# Harmonics of an exponentially conducting junction: solution key

**Premises.** A Ge diode is modelled by the quasi-static conduction law $J=J_s(\mathrm e^{qV/k_BT}-1)$, with constant $J_s$ and $T$, no series resistance, and $V=V_0+V_1\cos\omega t$, $V_1>0$. Find the number of harmonics needed for a relative tolerance $\varepsilon<1$.

## 1. Dimensionless groups

Set $a=qV_1/k_BT$, $b=qV_0/k_BT$, $\theta=\omega t$. Then

$$\mathrm e^{b+a\cos\theta}=\mathrm e^{b}\sum_{k=-\infty}^{\infty}I_k(a)\,\mathrm e^{ik\theta},\qquad I_k(a)=\frac1\pi\int_0^\pi \mathrm e^{a\cos\theta}\cos k\theta\,d\theta .$$

Normalise each complex coefficient to the mean of the exponential term: $r_k=I_k(a)/I_0(a)$. The cosine amplitude is $2r_k$ in the same units. Bias, frequency and $J_s$ cancel, leaving $a$, $k$ and $\varepsilon$.

## 2. Small and large drive

For $a\to0$ at fixed $k\ge1$, the power series gives

$$r_k=\frac{(a/2)^k}{k!}\left[1-\frac{k a^2}{4(k+1)}+O(a^4)\right].$$

For large $a$, put $x=k/a=\sinh s$ and shift the contour to $\theta=\phi-is$. The exponent becomes $a\cosh s\cos\phi-ks+ik(\sin\phi-\phi)$. Gaussian integration about $\phi=0$ gives

$$\ln r_k\simeq-a\left[1+x\sinh^{-1}x-\sqrt{1+x^2}\right]-\tfrac14\ln(1+x^2).$$

The next saddle correction is $g(x)/a$ with $g$ smooth and even, so for $k=O(\sqrt a)$ the ratio contains $[g(x)-g(0)]/a=O(a^{-2})$. Expansion yields

$$\ln r_k=-\frac{k^2}{2a}+\frac{k^4}{24a^3}-\frac{k^2}{4a^2}+O(a^{-2}).$$

Thus $k\ll a$ secures the leading exponent, while $r_k\simeq\mathrm e^{-k^2/(2a)}$ itself also needs $k^4\ll24a^3$.

The first-harmonic asymptotes $a/2$ and $1$ meet at $a=$ 2.

## 3. Harmonic count

Let $L=\ln(1/\varepsilon)$ and continue the order to real $\kappa$, with $I_\kappa(a)=\varepsilon I_0(a)$. Since $I_\nu(a)$ decreases with $\nu\ge0$, keeping $K=\lfloor\kappa\rfloor$ harmonics leaves every omitted $r_k$ below $\varepsilon$.

**Fixed $L$, $a\to\infty$.** Inserting $\kappa^2=2aL(1+\delta)$ gives $\delta=(L-3)/(6a)$ to first order, hence

$$\kappa\simeq\sqrt{2aL}\left[1+\frac{L-3}{12a}\right].$$

**Fixed $a$, $L\to\infty$.** Stirling's formula gives $L\simeq\kappa[\ln(2\kappa/a)-1]+\tfrac12\ln(2\pi\kappa)+\ln I_0(a)$. With $W$ the principal Lambert function,

$$\kappa_0=\frac{L}{W(2L/(\mathrm e a))},\qquad \kappa\simeq\kappa_0-\frac{\tfrac12\ln(2\pi\kappa_0)+\ln I_0(a)}{\ln(2\kappa_0/a)}.$$

**Crossover.** For large $a$, setting $\kappa=a$ gives $L_c\simeq a(1+\sinh^{-1}1-\sqrt2)+\tfrac14\ln2$.

## 4. Time samples

With $N$ equally spaced samples per period, orthogonality of the sampled exponentials gives

$$\hat c_k=\sum_{m=-\infty}^{\infty}c_{k+mN}.$$

For $N=2\lfloor\kappa\rfloor+1$, every alias onto $|k|\le K$ has absolute order at least $K+1$, so each alias is individually below tolerance.

## 5. Numbers

Take $T=$ 77 K, $V_1=$ 0.1 V and an assumed tolerance $\varepsilon=$ 10⁻⁶.

| Quantity | Value |
|---|---:|
| $a$ | 15.1 |
| $V_1$ where the first-harmonic asymptotes meet | 13.3 mV |
| $L$ | 13.8 |
| $L_c$ | 7.21 |
| $\sqrt{2aL}$ | 20.4 |
| Corrected large-$a$ estimate | 21.6 |
| $\kappa$ from the Bessel ratio | 21.4 |
| $K$ | 21 |
| $N=2\lfloor\kappa\rfloor+1$ | 43 |

Here $L>L_c$ and $\kappa>a$, so the premise $\kappa\ll a$ fails. Rounding $\sqrt{2aL}$ down omits order 21, whose ratio 1.64 × 10⁻⁶ exceeds $\varepsilon$. With the Bessel count, the first omitted ratio is 5.11 × 10⁻⁷, below $\varepsilon$.

The harmonic count of section 3, the solution of $I_\kappa(a)=\varepsilon I_0(a)$, is plotted against $V_1$ for $T=$ 77 K and $\varepsilon=$ 10⁻⁶, together with the two large-$a$ estimates and the line $\kappa=a$. The estimate $\sqrt{2aL}$ stays below the Bessel count, while the corrected one overshoots at small drive and closes in on it as $V_1$ grows. At the marked 0.1 V the Bessel count still lies above $\kappa=a$, and it crosses that line only at a larger drive.

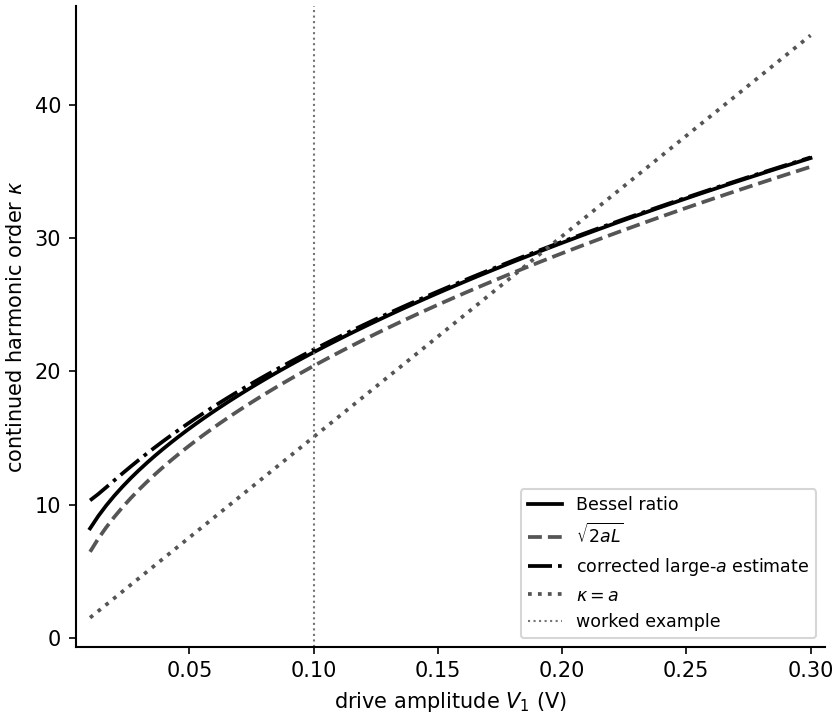

**Answer:** keep 21 harmonics plus the mean, and take 43 samples per period.